\section*{Seniority and the interaction of $s^2l^n$ with $l^{n+2}$}

\textbf{Student.} The Coulomb repulsion can move both electrons of a filled $s$ shell into an open $l$ shell, so it connects $s^2l^n$ with $l^{n+2}$. Each configuration can have many terms. Why should one formula give all the matrix elements between them?

\textbf{Lecturer.} Because the operator that moves the pair is the raising operator of an angular-momentum algebra. We can prove this from three premises. First, the Hamiltonian $H$ is nonrelativistic: a sum of one-electron operators plus the repulsion $g=e^2/(4\pi\varepsilon_0r_{12})$ of each pair. Second, both configurations share a closed core and are built from one orthonormal set of spin orbitals $r^{-1}P(r)Y_{lm}\chi_\sigma$, with one real radial function per shell. Third, $l\ge1$ and $0\le n\le4l$. Our conventions are $Y_{lm}^*=(-1)^mY_{l,-m}$, angular momenta in units of $\hbar$, and $\Omega=2l+1$.

In terms of fermion operators the repulsion is
\begin{equation}
W=\frac12\sum_{i,j,i',j'}\langle ij|g|i'j'\rangle\,c_i^\dagger c_j^\dagger c_{j'}c_{i'} .
\end{equation}
Write $a_{m\sigma}^\dagger$ for the creators of the $l$ shell and $b_\sigma^\dagger$ for those of the $s$ shell, and let $|0\rangle$ be the core.

\textbf{Student.} You have already set the one-electron operators aside. And why should the core not contribute?

\textbf{Lecturer.} Two $s$ spin orbitals must be emptied, and a one-electron operator empties at most one, so its matrix element vanishes. In $W$, both annihilators must belong to the $s$ shell and both creators to the $l$ shell, which leaves no operator to act on the core.

For the remaining orbital integral, use the multipole expansion, with $r_<$ and $r_>$ the smaller and larger of the two radii:
\begin{equation}
\frac1{r_{12}}=\sum_{k,q}\frac{r_<^k}{r_>^{k+1}}\,\frac{4\pi}{2k+1}\,Y_{kq}(1)\,Y_{kq}^*(2).
\end{equation}
Since $Y_{00}=1/\sqrt{4\pi}$, the angular integral of electron 1, going from $s$ to $lm$, is $\delta_{kl}\delta_{qm}/\sqrt{4\pi}$. That of electron 2, going to $lm'$, is then $(-1)^m\delta_{m',-m}/\sqrt{4\pi}$. Hence
\begin{equation}\label{eq:orbital}
\langle lm,lm'|g|ss\rangle=\frac{G^l}{\Omega}\,(-1)^m\delta_{m',-m},
\end{equation}
where
\begin{equation}
G^l=\frac{e^2}{4\pi\varepsilon_0}\int_0^\infty\!\!\int_0^\infty\frac{r_<^l}{r_>^{l+1}}\,P_s(r_1)P_l(r_1)P_s(r_2)P_l(r_2)\,dr_1\,dr_2 .
\end{equation}

\textbf{Student.} That symbol denotes Slater's exchange integral $G^l(s,l)$, but nothing is being exchanged here.

\textbf{Lecturer.} In the exchange integral each electron also carries the product $P_sP_l$, so for real radial functions the two integrals coincide. Moreover $G^l>0$: for $m=m'=0$, Eq.~\eqref{eq:orbital} is twice the electrostatic self-energy of a real charge density, which is positive.

Now insert Eq.~\eqref{eq:orbital} into $W$. Each electron keeps its spin, so the transfer part is
\begin{equation}
T=\frac{G^l}{2\Omega}\sum_{m,\sigma,\sigma'}(-1)^m a_{m\sigma}^\dagger a_{-m,\sigma'}^\dagger b_{\sigma'}b_\sigma .
\end{equation}
Terms with $\sigma=\sigma'$ vanish because $b_\sigma^2=0$. The other two spin assignments are equal, as you see by reversing both operator pairs and renaming $m\to-m$. They cancel the factor $1/2$:
\begin{equation}\label{eq:transfer}
T=\frac{G^l}{\Omega}\,Q_+\,b_\downarrow b_\uparrow,\qquad
Q_+=\sum_{m=-l}^{l}(-1)^m a_{m\uparrow}^\dagger a_{-m,\downarrow}^\dagger .
\end{equation}
For a state $|\psi\rangle$ of $l^n$, define $|s^2\psi\rangle=b_\uparrow^\dagger b_\downarrow^\dagger|\psi\rangle$. Then $b_\downarrow b_\uparrow|s^2\psi\rangle=|\psi\rangle$, and for any state $|\psi'\rangle$ of $l^{n+2}$
\begin{equation}\label{eq:reduced}
\langle\psi'|H|s^2\psi\rangle=\frac{G^l}{\Omega}\,\langle\psi'|Q_+|\psi\rangle .
\end{equation}

\textbf{Student.} Calling it $Q_+$ does not make it an angular momentum. It changes the number of electrons.

\textbf{Lecturer.} The commutators decide that. Divide the $2\Omega$ spin orbitals into $\Omega$ disjoint slots, slot $m$ consisting of $(m,\uparrow)$ and $(-m,\downarrow)$. The term $A_m=(-1)^ma_{m\uparrow}^\dagger a_{-m,\downarrow}^\dagger$ fills an empty slot. If $n_1$ and $n_2$ are the two occupation numbers of that slot,
\begin{equation}
[A_m,A_m^\dagger]=n_1n_2-(1-n_1)(1-n_2)=n_1+n_2-1 .
\end{equation}
Operators of different slots commute, because each is a product of two fermion operators. Let $N$ count the $l$ electrons, and put $Q_-=Q_+^\dagger$ and $Q_0=(N-\Omega)/2$. Summing over slots, and using that $Q_\pm$ changes $N$ by $\pm2$, we get
\begin{equation}\label{eq:algebra}
[Q_+,Q_-]=2Q_0,\qquad [Q_0,Q_\pm]=\pm Q_\pm .
\end{equation}
This is the angular-momentum algebra, and $\mathbf Q$ is called the quasispin.

\textbf{Student.} Your slots single out a $z$ axis. Why should $Q_+$ preserve $L$ and $S$?

\textbf{Lecturer.} Each pair has zero orbital and spin projection, so $Q_+$ commutes with $L_z$ and $S_z$. Next,
\begin{equation}
[S_+,Q_+]=\sum_m(-1)^ma_{m\uparrow}^\dagger a_{-m,\uparrow}^\dagger=0,
\end{equation}
because the sum turns into its negative under $m\to-m$. Finally, $[L_+,a_{m\sigma}^\dagger]=\lambda_ma_{m+1,\sigma}^\dagger$ with $\lambda_m=\sqrt{l(l+1)-m(m+1)}$. Applying this to both creators and shifting the index in the second sum gives
\begin{equation}
[L_+,Q_+]=\sum_m(-1)^m(\lambda_m-\lambda_{-m-1})\,a_{m+1,\uparrow}^\dagger a_{-m,\downarrow}^\dagger=0,
\end{equation}
since $\lambda_{-m-1}=\lambda_m$. The same steps hold for $S_-$ and $L_-$. The added pair is therefore a ${}^1S$ pair, and $Q_\pm$ preserve $L$, $S$, $M_L$ and $M_S$.

\textbf{Student.} You still have not defined seniority.

\textbf{Lecturer.} Take a state of $v$ electrons from which no such pair can be removed:
\begin{equation}
Q_-|l^v\,v\gamma\rangle=0 .
\end{equation}
Choose these states orthonormal, with $\gamma$ standing for $L,S,M_L,M_S$ and any further label needed. Each is the bottom of a quasispin ladder, with $Q_0=-Q$ and $Q=(\Omega-v)/2$. The state of $n=v+2t$ electrons $|l^n\,v\gamma\rangle$ is defined as $Q_+^t|l^v\,v\gamma\rangle$ times a positive normalizing factor. The number $v$ is its seniority.

\textbf{Student.} Then you have built the conservation into the definition. What if some states lie on no ladder, or two ladders overlap?

\textbf{Lecturer.} The states of the shell form a finite-dimensional space on which Eq.~\eqref{eq:algebra} holds with $Q_-=Q_+^\dagger$. By the theory of angular momentum, such a space is a direct sum of multiplets, each with a bottom state, so the ladders span it. Ladders of different $v$ are orthogonal because they have different eigenvalues $Q(Q+1)$ of the Hermitian operator $\mathbf Q^2$.

For equal $v$, move $Q_-$ through $t+1$ factors $Q_+$ using $Q_-Q_+=Q_+Q_--2Q_0$. When $-2Q_0$ has $j$ factors to its right, it acts on $v+2j$ electrons and gives $\Omega-v-2j$. The term in which $Q_-$ reaches the bottom state vanishes. Thus
\begin{equation}\label{eq:ladder}
\begin{aligned}
Q_-Q_+^{t+1}|l^v\,v\gamma\rangle&=\sum_{j=0}^{t}(\Omega-v-2j)\,Q_+^t|l^v\,v\gamma\rangle\\
&=(t+1)(\Omega-v-t)\,Q_+^t|l^v\,v\gamma\rangle .
\end{aligned}
\end{equation}
Repeated use of this relation reduces the overlap of two ladder states to a multiple of the overlap of their bottom states, so different $\gamma$ remain orthogonal.

Equation~\eqref{eq:ladder} also says that $Q_+|l^n\,v\gamma\rangle$ has squared norm $(t+1)(\Omega-v-t)$. With $t=(n-v)/2$,
\begin{equation}
Q_+|l^n\,v\gamma\rangle=\tfrac12\sqrt{(n-v+2)(4l+2-n-v)}\;|l^{n+2}\,v\gamma\rangle .
\end{equation}
Substitution in Eq.~\eqref{eq:reduced} gives the result, valid under our three premises:
\begin{equation}\label{eq:result}
\boxed{\;\langle l^{n+2}\,v'\gamma'|H|s^2l^n\,v\gamma\rangle
=\delta_{vv'}\delta_{\gamma\gamma'}\,G^l(s,l)\,\frac{\sqrt{(n-v+2)(4l+2-n-v)}}{2(2l+1)}\;}
\end{equation}
The transfer conserves $v$, $L$ and $S$, and its strength is the same for all terms of given $n$ and $v$. It vanishes at the top of a ladder, $n=4l+2-v$.

\textbf{Student.} The positive sign looks like your choice of phases.

\textbf{Lecturer.} It is. Rephasing the states changes the phase of the element and leaves its modulus as given by Eq.~\eqref{eq:result}. For $l=1$ the nonzero moduli are these:
\begin{center}
\begin{tabular}{llcc}
\hline
Configurations & Terms & $v$ & Modulus\\
\hline
$s^2$, $p^2$ & ${}^1S$ & 0 & $G^1/\sqrt3$\\
$s^2p$, $p^3$ & ${}^2P$ & 1 & $\sqrt2\,G^1/3$\\
$s^2p^2$, $p^4$ & ${}^3P$, ${}^1D$ & 2 & $G^1/3$\\
$s^2p^2$, $p^4$ & ${}^1S$ & 0 & $2G^1/3$\\
$s^2p^3$, $p^5$ & ${}^2P$ & 1 & $\sqrt2\,G^1/3$\\
$s^2p^4$, $p^6$ & ${}^1S$ & 0 & $G^1/\sqrt3$\\
\hline
\end{tabular}
\end{center}

\textbf{Student.} I distrust the fourth row. Electrons already in the shell should block the transfer, yet it exceeds the first.

\textbf{Lecturer.} Blocking is the factor $\Omega-v-t$. The factor $t+1$ arises because the same final determinant is reached in several ways whose amplitudes add. Count determinants for $3d^24s^2$ and $3d^4$ in Ti~I, where $l=2$, $n=2$ and $\Omega=5$. The ${}^1S$ term of $d^2$ is $Q_+|0\rangle/\sqrt5$ and has $v=0$. The terms ${}^3P$, ${}^3F$, ${}^1D$ and ${}^1G$ are orthogonal to it, so $Q_-$ annihilates them and they have $v=2$. Writing $V_v$ for the element in Eq.~\eqref{eq:result}, we have
\begin{equation}\label{eq:ti}
V_2=\frac{\sqrt3}{5}\,G^2,\qquad V_0=\frac{2\sqrt2}{5}\,G^2,
\end{equation}
where $G^2$ means $G^2(4s,3d)$.

The ${}^3F$ state with $M_L=3$, $M_S=1$ is the determinant $a_{2\uparrow}^\dagger a_{1\uparrow}^\dagger|0\rangle$. It blocks two slots, so $Q_+$ produces three orthogonal determinants, with total norm $\sqrt3$. For ${}^1S$, a second $Q_+$ produces ten determinants with two filled slots, each reached in two ways, so the norm is $2\sqrt{10}/\sqrt5=2\sqrt2$. Multiplying by $G^2/5$ reproduces both values.

The competition between adding amplitudes and blocking runs through the whole $d$ shell, as you see when Eq.~\eqref{eq:result} for $l=2$ is plotted against $n$ in units of $G^2$. Each curve belongs to one seniority, and the points mark the nonzero elements at the allowed electron numbers $n=v+2t$. Along each ladder the factor $t+1$ wins below $n=4$ and blocking wins above it, while at fixed $n$ the lowest seniority always couples most strongly.

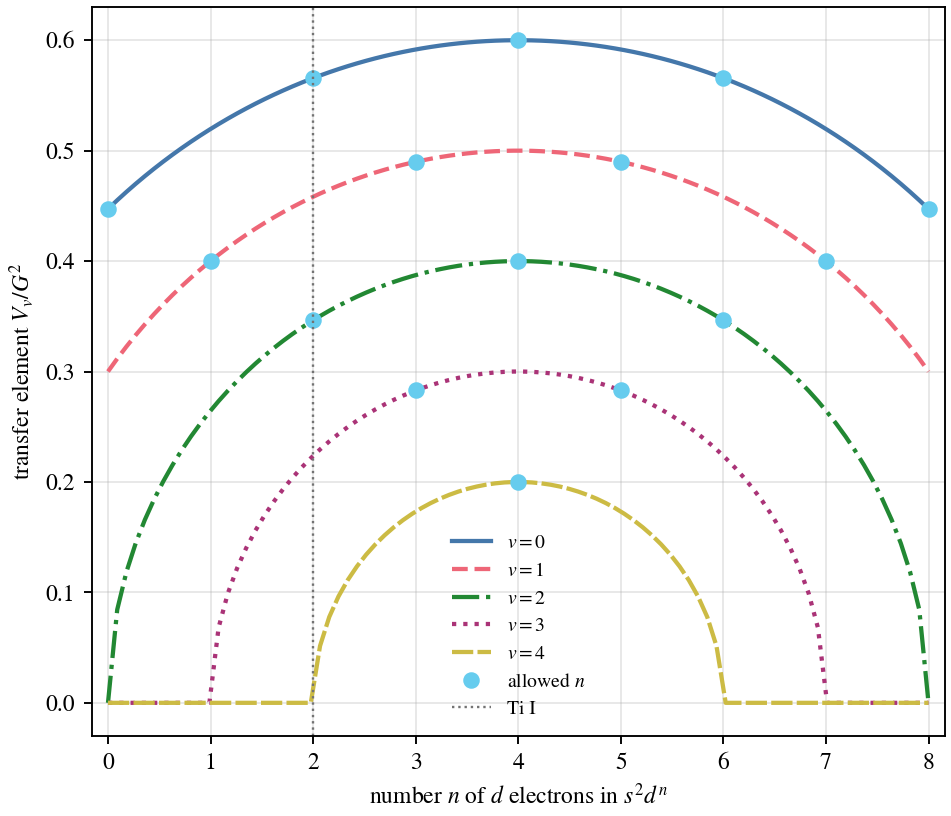

\textbf{Student.} Does it follow that the eigenstates of the atom have definite seniority?

\textbf{Lecturer.} No. Equation~\eqref{eq:result} concerns the block of $H$ between the configurations and places no condition on the block inside $3d^4$. To obtain energies we must specify that block too.

Take a model of Ti~I restricted to these two configurations. Assume that, for each $L$ and $S$ occurring in $3d^24s^2$, the $3d^4$ block is a multiple of the unit matrix and lies $\Delta=3$~eV above the $3d^24s^2$ term. Assume also $G^2=1$~eV. Both values are model parameters, so the numbers that follow belong to the model.

The $v=4$ states of $3d^4$ then decouple, and each $3d^24s^2$ term mixes with its one partner of equal seniority. Measured from the unperturbed term, the energies obey
\begin{equation}
\det\begin{pmatrix}-E&V_v\\V_v&\Delta-E\end{pmatrix}=E^2-\Delta E-V_v^2=0 .
\end{equation}
The lower root is $E=-D_v$. The first row of the matrix gives $-D_v/V_v$ as the ratio of the $3d^4$ amplitude to the $3d^24s^2$ amplitude. The depression $D_v$ and the $3d^4$ weight $w_v$ are therefore
\begin{equation}
D_v=\frac{\sqrt{\Delta^2+4V_v^2}-\Delta}{2},\qquad w_v=\frac{D_v^2}{D_v^2+V_v^2}.
\end{equation}

For ${}^3F$, and equally for ${}^3P$, ${}^1D$ and ${}^1G$, Eq.~\eqref{eq:ti} gives $V_2=0.346$~eV, so that $D_2=39.5$~meV and $w_2=1.28$\,\%. For ${}^1S$ it gives $V_0=0.566$~eV, so that $D_0=103$~meV and $w_0=3.22$\,\%. In this model the four terms of seniority two move down together and keep their separations, while the term of seniority zero drops by a further 64~meV.